GEL THRESHOLD WHEN EACH EVENT OPENS SEVERAL SITES ON ONE CLUSTER

Comments on this statement: Clusters receive a Poisson number of events with mean μ. Each event opens m sites on the cluster it hits, and a fraction p of the open sites pair at random without loops. A gel exists for μ > μ_c, where

μ_c = max(0, (1 + 1/p)/m − 1).

If the same mean number of openings falls independently on the clusters, the threshold is 1/(pm). For m ≥ 2 the first value is the lower one.

Comment 1. On "clusters receive a Poisson number of events"

Let there be M clusters of equal mass, with M → ∞ at the end. The number of events on a cluster is N, independent from cluster to cluster, with

P(N = n) = e^(−μ) μ^n / n!,  n = 0, 1, 2, …

An event opens m sites, where m is a positive integer. The supply of sites is taken as unlimited, so that the tenth event opens as many sites as the first. This is the premise "without saturation". The number of open sites on a cluster is then

K = mN,

with mean ⟨K⟩ = mμ. K takes the values 0, m, 2m, … and is therefore not a Poisson variable unless m = 1. The whole effect comes from this point: μ counts events, mμ counts openings, and the two numbers do not carry the same information about how the openings are spread.

Comment 2. On "a fraction p of the open sites pair"

The fraction p, with 0 < p ≤ 1, counts sites and not bonds. One bond uses two sites, so the mean number of bonds per cluster is pmμ/2. The value of p is held fixed while μ varies, and it is the same in the two cases that are compared.

Let S be the total number of open sites, and let B = pS of them be chosen uniformly as the sites that bond. The probability that r given sites all belong to the chosen set is

B(B − 1)…(B − r + 1) / [S(S − 1)…(S − r + 1)].

For fixed r and S → ∞ each of the r factors tends to p, and the product tends to p^r. The probabilities of all other patterns of bonded and unbonded sites follow from these by inclusion and exclusion. In the limit, each site of a finite group is therefore bonded with probability p, independently of the rest of the group. A fixed overall fraction and an independent probability per site give the same local statistics.

Comment 3. On "at random"

The bonded sites are joined in pairs, and every pairing of them is equally likely. Follow a bond from one of its sites to the other. The site at the far end is a uniformly drawn bonded site, and by Comment 2 it is also a uniformly drawn open site.

The cluster that carries this site is not a uniformly drawn cluster. A cluster with k open sites offers k places at which the bond may end. There are M P(K = k) such clusters, and together they hold k M P(K = k) of the M⟨K⟩ open sites. The reached cluster thus has k open sites with probability

q(k) = k P(K = k) / ⟨K⟩.

Clusters without an event have weight zero here. They dilute the material, but no bond leads to them. The finite number of sites already used along the way changes these frequencies by an amount that vanishes as M → ∞.

Comment 4. On what the reached cluster has undergone

Insert K = mN and ⟨K⟩ = mμ into q(k). The factor m cancels, and the reached cluster has received n events with probability

n P(N = n) / μ = e^(−μ) μ^(n−1) / (n − 1)!,  n = 1, 2, 3, …

This is a Poisson law for n − 1, with the same mean μ. One event is certain, namely the one that opened the site through which the cluster was entered. The number of further events has the distribution that an unselected cluster has for all its events.

The open sites on the reached cluster, apart from the entrance, are now counted in two groups:

- m − 1 sites opened by the same event as the entrance,
- m sites for each further event, which is mμ on average.

The mean number of other open sites is therefore

b = m − 1 + mμ.

The direct route through moments confirms it. For the Poisson law ⟨N(N − 1)⟩ = μ², so that ⟨N²⟩ = μ + μ² and

b = ⟨K(K − 1)⟩ / ⟨K⟩ = [m²(μ + μ²) − mμ] / (mμ) = m(1 + μ) − 1.

The entrance is subtracted once, as a site. Subtracting the whole event would drop the m − 1 companions of the entrance and would give mμ, which is the count for independent openings.

Comment 5. On "without loops"

The premise is that branches which leave a cluster through different sites do not meet again. They are then independent of each other, and the structure around a cluster is explored as a branching process.

Take open sites as the members of this process. The children of an open site are the other open sites on its partner cluster. If the site is unbonded it has no partner and no children. The mean number of children is

R = pb = p(m − 1 + mμ).

A cluster belongs to the gel if at least one of the branches that start at its open sites never ends. Otherwise it belongs to a finite structure, the sol.

Comment 6. On the equation for a branch that ends

Let u be the probability that the branch behind an open site ends. Either the site is unbonded, with probability 1 − p, or it is bonded and the branches behind all other open sites of the partner cluster end. With k open sites on the partner there are k − 1 such branches, so

u = F(u),  F(x) = 1 − p + p Σ q(k) x^(k−1).

The sum follows from Comment 4. With n events on the partner, k − 1 = mn − 1 = (m − 1) + m(n − 1), and n − 1 is a Poisson variable with mean μ. For such a variable J the mean of y^J is e^(μ(y−1)). Setting y = x^m gives

F(x) = 1 − p + p x^(m−1) e^(μ(x^m − 1)).

At x = 1 this is F(1) = 1, so u = 1 solves the equation for every μ. The slope there is

F′(1) = p(m − 1 + mμ) = R.

A solution is not yet a probability, because the equation may have two solutions in the interval from 0 to 1. The next comment selects the right one.

Comment 7. On why R = 1 is the boundary

Start at an open site and call it generation 0. Let v(j) be the probability that generation j is empty. Then v(0) = 0, and the argument of Comment 6, applied to one generation less, gives v(j) = F(v(j − 1)).

F has non-negative power coefficients and so increases on 0 ≤ x ≤ 1. From v(0) ≤ v(1) it follows that the v(j) increase with j. If r is any solution of r = F(r) in this interval, then v(0) ≤ r, and repeated use of F gives v(j) ≤ r for every j. The v(j) thus converge, by continuity of F their limit is a solution, and no solution lies below it. A branch ends when some generation is empty, so u is this limit: the smallest solution in the interval.

For μ > 0 the series of F contains powers of arbitrarily high order with positive coefficients, so F is strictly convex on the interval. Two cases remain.

Case R ≤ 1. A strictly convex function lies above its tangent. For 0 ≤ x < 1,

F(x) > 1 + R(x − 1) ≥ x.

There is no solution below 1. Hence u = 1, every branch ends with probability one, and there is no gel.

Case R > 1. Just below x = 1 the slope makes F(x) < x, whereas F(0) ≥ 0. By continuity there is a solution with 0 ≤ x < 1. Hence u < 1, and a branch has a positive probability of never ending. Strict convexity permits at most two solutions in the interval, so the one below 1 is unique.

A cluster with K = mN open sites is in the sol if all K branches end, which has probability u^K. Averaging over the Poisson law of N gives the fraction of clusters, and for equal masses the fraction of mass, that is in the gel:

g = 1 − e^(μ(u^m − 1)).

For μ > 0 this is positive when u < 1 and zero when u = 1. A gel therefore exists if and only if μ > 0 and R > 1.

Comment 8. On solving for the threshold

The condition R > 1 reads

p(m − 1 + mμ) > 1.

Divide by p and move m − 1 to the right:

mμ > 1/p − (m − 1).

Divide by m:

μ > (1 + 1/p)/m − 1.

The middle line is the threshold in terms of openings. A cluster needs 1/p openings on average, less the m − 1 companions that each entrance brings with it.

Comment 9. On "max(0, …)"

The right side of the last inequality is zero or negative when p(m − 1) ≥ 1. A mean number of events cannot be negative, so the formula needs a lower bound, and the meaning of that bound has to be derived.

If p(m − 1) ≥ 1, then for every μ > 0

R = p(m − 1) + pmμ > 1,

and a gel exists. At μ = 0 no site is open and there is none. The threshold is μ_c = 0 in the sense that any positive mean suffices. If p(m − 1) > 1, the companions alone give an open site more than one child on average, without a second event on the partner cluster.

This does not mean that a small dose turns the whole material into gel. A cluster without an event has no bond, so g ≤ 1 − e^(−μ), and this bound tends to zero with μ. Only clusters that were hit can belong to the gel. The conclusion uses the premise that p keeps its value at any dilution of the open sites.

For m = 2 the condition p(m − 1) ≥ 1 requires p = 1. With two openings per event and p < 1 the threshold is positive and equals (1/p − 1)/2. A cluster hit once then has two open sites and can extend a chain but not branch it. Branching requires clusters hit at least twice.

Comment 10. On "the same mean number of openings, independently"

For the comparison, let the openings fall one by one on clusters chosen independently and uniformly, with the same mean mμ per cluster. As M → ∞ the number of open sites on a cluster is then a Poisson variable with mean mμ.

No new derivation is needed. This is the earlier problem with one opening per event and with mμ in place of μ. Its branching factor is pmμ, and its threshold is

μ_i = 1/(pm).

Where the lower bound of Comment 9 is not active, the difference of the thresholds is

μ_i − μ_c = 1/(pm) − (1 + 1/p)/m + 1 = 1 − 1/m.

The terms in p cancel. The difference is zero for m = 1 and positive for m ≥ 2. Where the bound is active, μ_c = 0 lies below the positive value μ_i. The threshold for grouped openings is thus lower for every m ≥ 2.

The difference μ_i − μ_c = 1 − 1/m is the vertical distance between the two curves of equal m in the figure, which shows both thresholds against p for m = 2 and m = 3. For m = 3 the grouped threshold reaches zero at p = 1/2, and beyond this point the distance shrinks because the lower bound is active. Wherever the bound is not active, the distance is the same at every p.

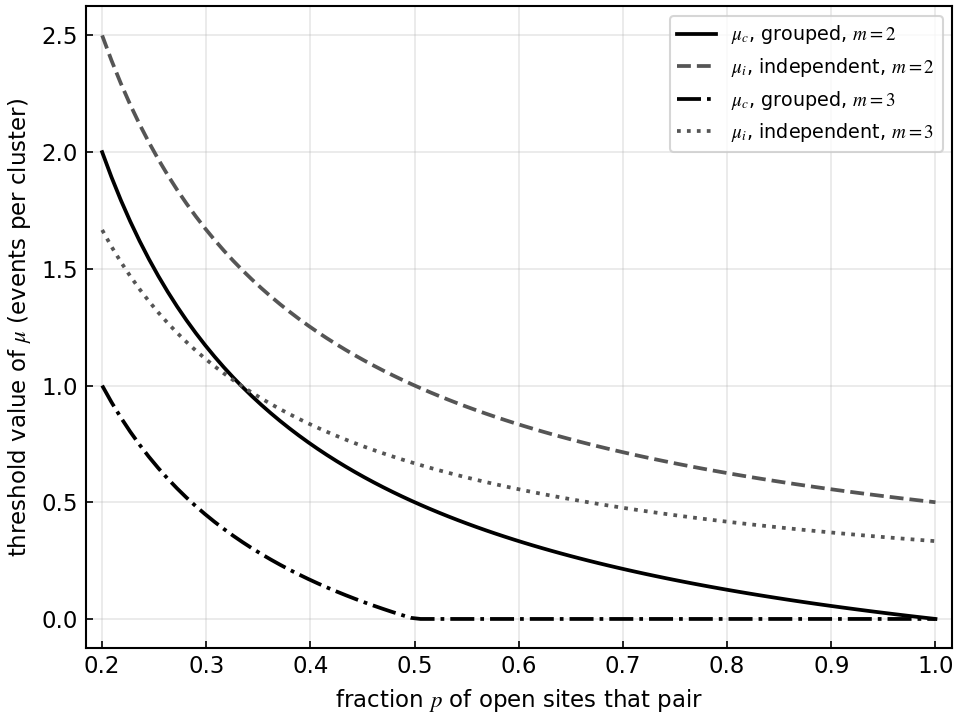

The ratio, in contrast, depends on p:

μ_c/μ_i = 1 − p(m − 1),  for p(m − 1) ≤ 1.

Comment 11. On why grouping helps, although it leaves more clusters untouched

Grouping the openings leaves a fraction e^(−μ) of the clusters without any open site. Independent openings leave the smaller fraction e^(−mμ) for m ≥ 2. One might expect the grouped case to gel later for this reason. The branching factor shows why it does not.

Let V = ⟨K²⟩ − ⟨K⟩² be the variance of the number of open sites. Then, for any distribution of K,

⟨K(K − 1)⟩ / ⟨K⟩ = ⟨K⟩ − 1 + V/⟨K⟩.

For grouped openings V = m²μ, and V/⟨K⟩ = m. For independent openings V = mμ, and V/⟨K⟩ = 1. At equal mean the grouped case has m − 1 more sites available behind each bond. Untouched clusters are never reached by a bond, and the openings they lack sit on clusters that can be reached.

Comment 12. On a check from the sol side

The threshold can also be approached from below, through the mean size of the finite structures. Let μ_c > 0 and 0 ≤ μ < μ_c, so that R < 1. Draw a cluster uniformly, and let X be the mean number of clusters in its structure, itself included. For clusters of equal mass this is the weight-average size.

The drawn cluster has mμ open sites on average, and each is bonded with probability p. It thus has pmμ direct neighbours on average. Each cluster reached in this way has on average b further open sites, and so leads to pb = R new clusters. Summing over the generations,

X = 1 + pmμ(1 + R + R² + …) = 1 + pmμ/(1 − R).

The denominator is linear in μ and vanishes at μ_c, where R = 1. The coefficient of μ in R is pm, so 1 − R = pm(μ_c − μ). Therefore

X = 1 + μ/(μ_c − μ) = μ_c/(μ_c − μ).

This equals 1 at μ = 0 and diverges as μ → μ_c, in agreement with Comment 8. For independent openings the same steps give X = μ_i/(μ_i − μ) for μ < μ_i.

Comment 13. Numerical illustration: tin-oxo cages that lose two butyls per event

Take a model resist in which each cluster is a tin-oxo cage. An event removes m = 2 butyl groups from one cage, and each loss opens one site. A fraction p = 0.4 of the open sites pair with sites on other cages. All premises above are applied, including the unlimited supply of butyls, and the numbers are those of this model.

The lower bound is not active, because p(m − 1) = 0.40 is less than 1. The threshold is

μ_c = (1 + 1/p)/m − 1 = 0.750 events per cage,

which corresponds to 1.50 lost butyls per cage on average. If the butyls were lost independently, the threshold would be

μ_i = 1/(pm) = 1.25 in the same measure,

or 2.50 lost butyls per cage. The ratio μ_c/μ_i is 0.600. If the mean number of events is proportional to dose, with the same constant in both cases, this is also the ratio of the gel doses.

Now set μ = 1, which lies between the two thresholds. With paired losses the branching factor is

R = p(m − 1 + mμ) = 1.20,

and a gel exists. The equation of Comment 6 becomes

u = 1 − p + p u e^(μ(u² − 1)),

and its solution below 1 is u = 0.885. The gel fraction is

g = 1 − e^(μ(u² − 1)) = 0.195.

With independent losses at the same mean, the branching factor is pmμ = 0.800. There is no gel, and the weight-average structure contains μ_i/(μ_i − μ) = 5 cages. At the same number of lost butyls and the same fraction of paired sites, the model material contains a gel in the first case and consists of finite structures in the second.